# Why is the strain shift of a migration barrier a difference of two elastic dipoles?

## Question

I am modelling the jump of a boron–interstitial pair in a Si–Ge layer that is compressed in the (001) plane. For the change of the barrier and for the migration volume I want to use

$$\Delta E_m=-\sum_{\alpha\beta}\left(P^{\rm s}_{\alpha\beta}-P^{\rm i}_{\alpha\beta}\right)\varepsilon_{\alpha\beta},\qquad V_m=\frac{\operatorname{Tr}(P^{\rm s}-P^{\rm i})}{3B},$$

where $P^{\rm s}$ and $P^{\rm i}$ are the elastic dipole tensors of the saddle point and the initial state, and $B$ is the bulk modulus. Three things puzzle me.

1. Strain moves the atoms to new positions. Why is it enough to know the dipoles of the unstrained configurations?
2. Where does the $3B$ come from?
3. Can I forget the tensors and use pressure times $V_m$ for my layer?

Is there a model small enough to solve by hand, in which I can calculate the barrier and the dipoles separately and compare them?

## Answer

One atom moving on a line and held by four springs is enough. Its barrier has a closed form at finite strain, and its dipoles follow independently from the spring forces. I will first derive the general statement, so that the signs are fixed before the comparison.

### Conventions and the general statement

A homogeneous strain is a symmetric tensor $\varepsilon$ that carries each cell vector $\mathbf R$ into $(1+\varepsilon)\mathbf R$. Extension counts as positive, and so does tensile stress. Both the shape and the volume of the cell are held fixed during the jump. Energies are static potential energies, and $A:\varepsilon$ means $\sum_{\alpha\beta}A_{\alpha\beta}\varepsilon_{\alpha\beta}$.

Let $U(q,\varepsilon)$ be the energy of the crystal with the defect minus that of the perfect crystal at the same strain. The coordinates $q$ are fractional, so at fixed $q$ every atom follows the strain. The initial state ($X={\rm i}$) and the saddle ($X={\rm s}$) are stationary points $q_X(\varepsilon)$ with energies $U_X(\varepsilon)$. Suppose that $U$ is smooth and that its Hessian in $q$ is nonsingular at both points, once rigid translations are removed. The points then move smoothly with strain, and

$$\frac{dU_X}{d\varepsilon_{\alpha\beta}}=\frac{\partial U}{\partial\varepsilon_{\alpha\beta}}+\frac{\partial U}{\partial q}\cdot\frac{dq_X}{d\varepsilon_{\alpha\beta}}.$$

The last term vanishes because $\partial U/\partial q=0$, at a saddle as much as at a minimum. Define the elastic dipole tensor by

$$P^X_{\alpha\beta}=-\left.\frac{\partial U}{\partial\varepsilon_{\alpha\beta}}\right|_{q_X(0),\;\varepsilon=0}.\tag{1}$$

Then $U_X(\varepsilon)=U_X(0)-P^X:\varepsilon+O(\varepsilon^2)$. The energy of the perfect crystal cancels from the barrier $E_m=U_{\rm s}-U_{\rm i}$, which leaves

$$E_m(\varepsilon)-E_m(0)=-\Delta P:\varepsilon+O(\varepsilon^2),\qquad \Delta P=P^{\rm s}-P^{\rm i}.\tag{2}$$

For an energy made of springs, (1) can be written in terms of forces. At fixed $q$ a bond vector $\mathbf b$ becomes $(1+\varepsilon)\mathbf b$, so its length $b$ changes at the rate $\partial b/\partial\varepsilon_{\alpha\beta}=b_\alpha b_\beta/b$. If $f$ is minus the derivative of the spring energy with respect to $b$, then

$$P_{\alpha\beta}=\sum_{\rm springs}f\,\frac{b_\alpha b_\beta}{b}.\tag{3}$$

A compressed spring has $f>0$. A defect that pushes its neighbours outward along some axis therefore has a positive dipole component along it, and its energy falls when the crystal is stretched that way.

### The model

Choose two perpendicular unit vectors, $\mathbf t$ along the jump and $\mathbf n$ across it. Four host atoms form a cage and follow the homogeneous strain:

- Two *gate* atoms sit at $\pm d\,\mathbf n$. Each is tied to the mobile atom by a spring of stiffness $k$ and natural length $\ell$.
- Two *axial* atoms sit at $\pm a\,\mathbf t$. Each is tied to the mobile atom by a spring of stiffness $\kappa$ and natural length $L$.

The mobile atom stands for the boron of the pair. It is confined to the line through the axial atoms, at a distance $u$ from the centre, and it jumps by squeezing through the gate. The energy of the four springs is the defect energy $U$.

Take first a strain that has $\mathbf t$ and $\mathbf n$ among its principal axes, with principal values $\varepsilon_t$ and $\varepsilon_n$. The cage dimensions become $a'=a(1+\varepsilon_t)$ and $d'=d(1+\varepsilon_n)$. The gate springs have length $r=\sqrt{d'^2+u^2}$, and for $|u|<a'$ the axial springs have lengths $a'\mp u$. Adding the four energies gives

$$U=k(r-\ell)^2+\kappa u^2+\kappa(a'-L)^2.$$

Substitute $u^2=r^2-d'^2$ and complete the square in $r$. With $K=k+\kappa$ and $r_0=k\ell/K$,

$$U=K(r-r_0)^2+\frac{k\kappa}{K}\ell^2-\kappa d'^2+\kappa(a'-L)^2.\tag{4}$$

All the dependence on $u$ is in the first term. For $0<d'<r_0$ it is a double well. The minima lie where $r=r_0$, at

$$u=\pm u_0,\qquad u_0=\sqrt{r_0^2-d'^2},$$

and we require $u_0<a'$. The saddle, which in one dimension is a maximum, lies at $u=0$. The curvatures are $2Ku_0^2/r_0^2$ at the minima and $-2K(r_0-d')/d'$ at the saddle. Neither vanishes, so the premises of (2) are met.

The two energies are

$$U_{\rm i}=\frac{k\kappa}{K}\ell^2-\kappa d'^2+\kappa(a'-L)^2,\qquad U_{\rm s}=k(\ell-d')^2+\kappa(a'-L)^2.$$

By (4) their difference is the first term evaluated at $r=d'$:

$$E_m=K(r_0-d')^2.\tag{5}$$

### The dipoles from the forces

Now set the strain to zero and use (3), without reference to (5). Write $\mathbf{tt}$ and $\mathbf{nn}$ for the tensors $t_\alpha t_\beta$ and $n_\alpha n_\beta$.

**Saddle.** The gate bonds are $\pm d\,\mathbf n$, each with force $k(\ell-d)$. The axial bonds are $\pm a\,\mathbf t$, each with force $\kappa(L-a)$. Hence

$$P^{\rm s}=2\kappa(L-a)a\;\mathbf{tt}+2k(\ell-d)d\;\mathbf{nn}.$$

**Initial state.** The gate bonds are $-u_0\mathbf t\pm d\,\mathbf n$. Each has length $r_0$ and force $k(\ell-r_0)=\kappa r_0$. Their mixed terms cancel, and together they contribute $2\kappa(u_0^2\,\mathbf{tt}+d^2\,\mathbf{nn})$. The axial bonds have lengths $a\mp u_0$ and forces $\kappa(L-a\pm u_0)$, and they contribute $[2\kappa(L-a)a-2\kappa u_0^2]\,\mathbf{tt}$. The terms in $u_0^2$ cancel in the sum:

$$P^{\rm i}=2\kappa(L-a)a\;\mathbf{tt}+2\kappa d^2\;\mathbf{nn}.$$

Subtracting, and using $k\ell=Kr_0$,

$$\Delta P=2Kd(r_0-d)\;\mathbf{nn}.\tag{6}$$

The $\mathbf{tt}$ component is common to both states. A strain along the jump shifts their energies equally and leaves the barrier unchanged.

### Comparison, and why the displacement drops out

Insert $d'=d(1+\varepsilon_n)$ into (5) and multiply out, dropping nothing:

$$E_m=K(r_0-d)^2-2Kd(r_0-d)\,\varepsilon_n+Kd^2\varepsilon_n^2.\tag{7}$$

The linear term is $-\Delta P:\varepsilon$ with the tensor (6), as the general statement requires. The model also supplies the remainder, $Kd^2\varepsilon_n^2$. Its size relative to the linear term is

$$\eta=\frac{d\,|\varepsilon_n|}{2(r_0-d)}.\tag{8}$$

The linear formula thus holds to a fraction $\eta$, which compares the change in the gate half-width with twice the amount $r_0-d$ by which the gate is too narrow.

Shear agrees too. Each shear component in the frame of the cage changes sign under a mirror of the cage that leaves the track in place. The barrier is therefore even in that component applied alone, and has no linear term in it, matching the absence of off-diagonal elements in (6).

Your first question can be answered explicitly here. The initial position does move at first order, with $du_0/d\varepsilon_n=-d^2/u_0$. Suppose you ignored this and left the atom at its old position. You would overestimate $U_{\rm i}$ by half the curvature times the square of the missed displacement, which to leading order is

$$\frac12\cdot\frac{2Ku_0^2}{r_0^2}\left(\frac{d^2\varepsilon_n}{u_0}\right)^2=\frac{Kd^4}{r_0^2}\,\varepsilon_n^2.$$

A first-order error in the position of a stationary point makes a second-order error in its energy. That is why the dipoles of the unstrained configurations suffice.

### The migration volume

Put the defect in a linearly elastic cubic crystal of volume $V$, with stiffness tensor $C$ and bulk modulus $B=(C_{11}+2C_{12})/3$. Let the cell now relax under a pressure $p$. In state $X$ the enthalpy is

$$H_X=\tfrac12V\,\varepsilon:C:\varepsilon+pV\operatorname{Tr}\varepsilon+U_X(\varepsilon).$$

Without the defect the minimum lies at the isotropic strain $\varepsilon_p$ whose diagonal elements are $-p/3B$. The defect adds a strain $\delta$. To leading order in $1/V$, minimising gives

$$V\,C:\delta=P^X,$$

with the dipole evaluated at $\varepsilon_p$. For cubic symmetry the trace of $C:\delta$ is $(C_{11}+2C_{12})\operatorname{Tr}\delta=3B\operatorname{Tr}\delta$. The defect therefore changes the volume by $V\operatorname{Tr}\delta=\operatorname{Tr}P^X/3B$. The migration volume is the difference between saddle and initial state, which at $p=0$ is

$$V_m=\frac{\operatorname{Tr}\Delta P}{3B}.\tag{9}$$

This step uses the cubic symmetry of the host and puts no condition on the symmetry of the defect.

The model gives a second route. Since $\delta$ is of order $1/V$, the enthalpy gained by this relaxation is also of order $1/V$. For $V\to\infty$ the enthalpy barrier is then (5) evaluated at $\varepsilon_p$:

$$H_m(p)=K\left(r_0-d+\frac{p\,d}{3B}\right)^2,\qquad \left.\frac{dH_m}{dp}\right|_{p=0}=\frac{2Kd(r_0-d)}{3B}.$$

The slope is (9) with the trace of (6). The $3B$ appears because pressure produces a volume strain $-p/B$, and each linear dimension, including the gate, takes one third of it.

### Numbers for a compressed layer

I assume the following cage parameters. The barriers and volumes that follow are those of this model, and are not material data for boron in Si–Ge.

| Springs | Assumed stiffness (eV/Å²) | Assumed natural length (Å) | Assumed distance from centre (Å) |
|---|---|---|---|
| gate | 5 | 2.2 | 1.7 |
| axial | 0.5 | 3.5 | 3.0 |

They give $r_0$ = 2 Å, $u_0$ = 1.05 Å and an unstrained barrier of 0.495 eV. Both states have $P_{tt}$ = 1.50 eV. The component $P_{nn}$ is 8.50 eV at the saddle and 2.89 eV in the initial state, so $\Delta P_{nn}$ = 5.61 eV.

The compiled elastic constants of Si are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018). Those of Ge are 129 GPa and 48 GPa (Råsander 2015). I treat the alloy as a uniform cubic medium whose constants are assumed linear in composition and independent of temperature. At a Ge fraction of 0.25 this gives $C_{11}$ = 156.5 GPa, $C_{12}$ = 60.0 GPa and $B$ = 92.1 GPa. Equation (9) then yields $V_m$ = 3.25 Å³.

Measure strain from the relaxed alloy of the same composition, and take an in-plane strain $\varepsilon_\parallel$ of −1.0 %. The free (001) surface carries no normal stress, so $C_{11}\varepsilon_\perp+2C_{12}\varepsilon_\parallel=0$ and

$$\varepsilon_\perp=-\frac{2C_{12}}{C_{11}}\,\varepsilon_\parallel.$$

Let $\mathbf t$ and $\mathbf n$ lie along two different cube axes, which allows six orientations. Four have the gate axis in the plane of the layer, and two have it along [001]. For the jump rate take $\Gamma=\nu\exp(-E_m/k_BT)$ at $T$ = 1100 K, with $\nu$ assumed independent of strain.

| Quantity | Gate axis in the plane | Gate axis along [001] |
|---|---|---|
| $\varepsilon_n$ (%) | -1.000 | 0.766 |
| Barrier shift from the dipoles, (2) (meV) | 56.1 | -43.0 |
| Barrier shift in closed form, (7) (meV) | 57.7 | -42.1 |
| $\eta$ from (8) (%) | 2.8 | 2.2 |
| Strained over unstrained rate, from (7) | 0.544 | 1.56 |

The same layer narrows one kind of gate and widens the other. Every jump along [001] passes through an in-plane gate and is slowed. Of the four orientations that jump within the plane, two are slowed and two are accelerated.

### Can pressure times migration volume replace the tensor?

Split the strain into an isotropic part and a traceless part $\varepsilon'$. The mean pressure in the layer, minus one third of the trace of the stress, is $\bar p=-B\operatorname{Tr}\varepsilon$. To first order, (2) and (9) combine into

$$\Delta E_m=\bar p\,V_m-\Delta P:\varepsilon'.\tag{10}$$

The volume term gives the whole first-order shift when $\Delta P:\varepsilon'=0$, as happens for hydrostatic loading or for an isotropic $\Delta P$. In the model layer $\bar p$ = 1.14 GPa, so $\bar pV_m$ = 23.1 meV for every orientation. The second term of (10) adds 33.0 meV for an in-plane gate and -66.1 meV for a gate along [001].

Averaged over the six orientations, $\mathbf{nn}$ is one third of the unit tensor, so the second term averages to zero. Thus $\bar pV_m$ is the mean of the first-order shifts. It is too small for the in-plane gates, and for the gates along [001] it has the wrong sign.

Would pressure times volume do better at another strain? The plot shows $\bar pV_m$ and the barrier shifts of both kinds of gate, from the closed form (7) and from the dipoles (2), against $\varepsilon_\parallel$, with the cage parameters and the Ge fraction of 0.25 held fixed. The dipole lines stay close to the closed form in compression and in tension, whereas the slope of $\bar pV_m$ is too shallow for the in-plane gate and of the wrong sign for the gate along [001], so its relative error remains however small the strain.

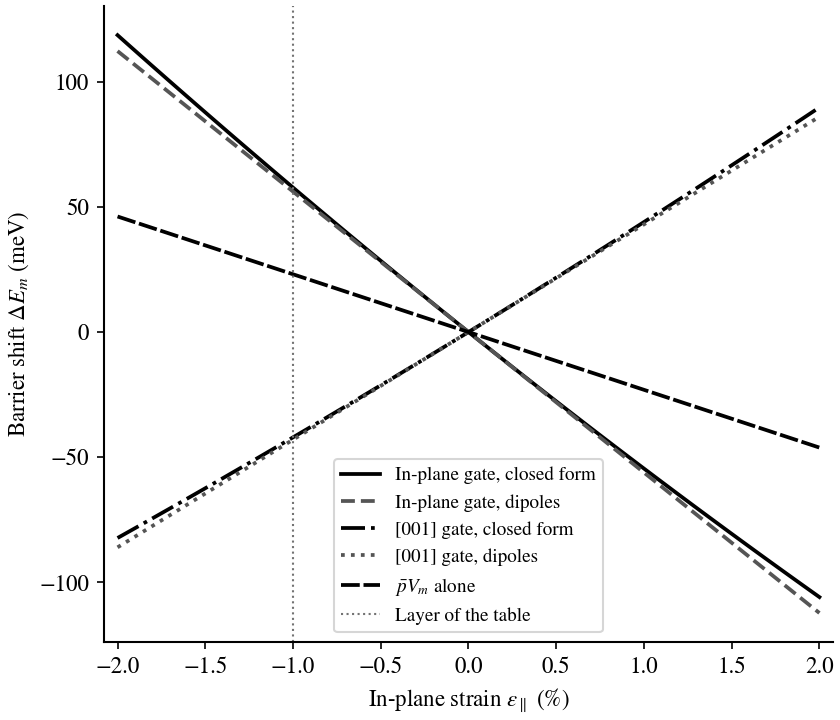

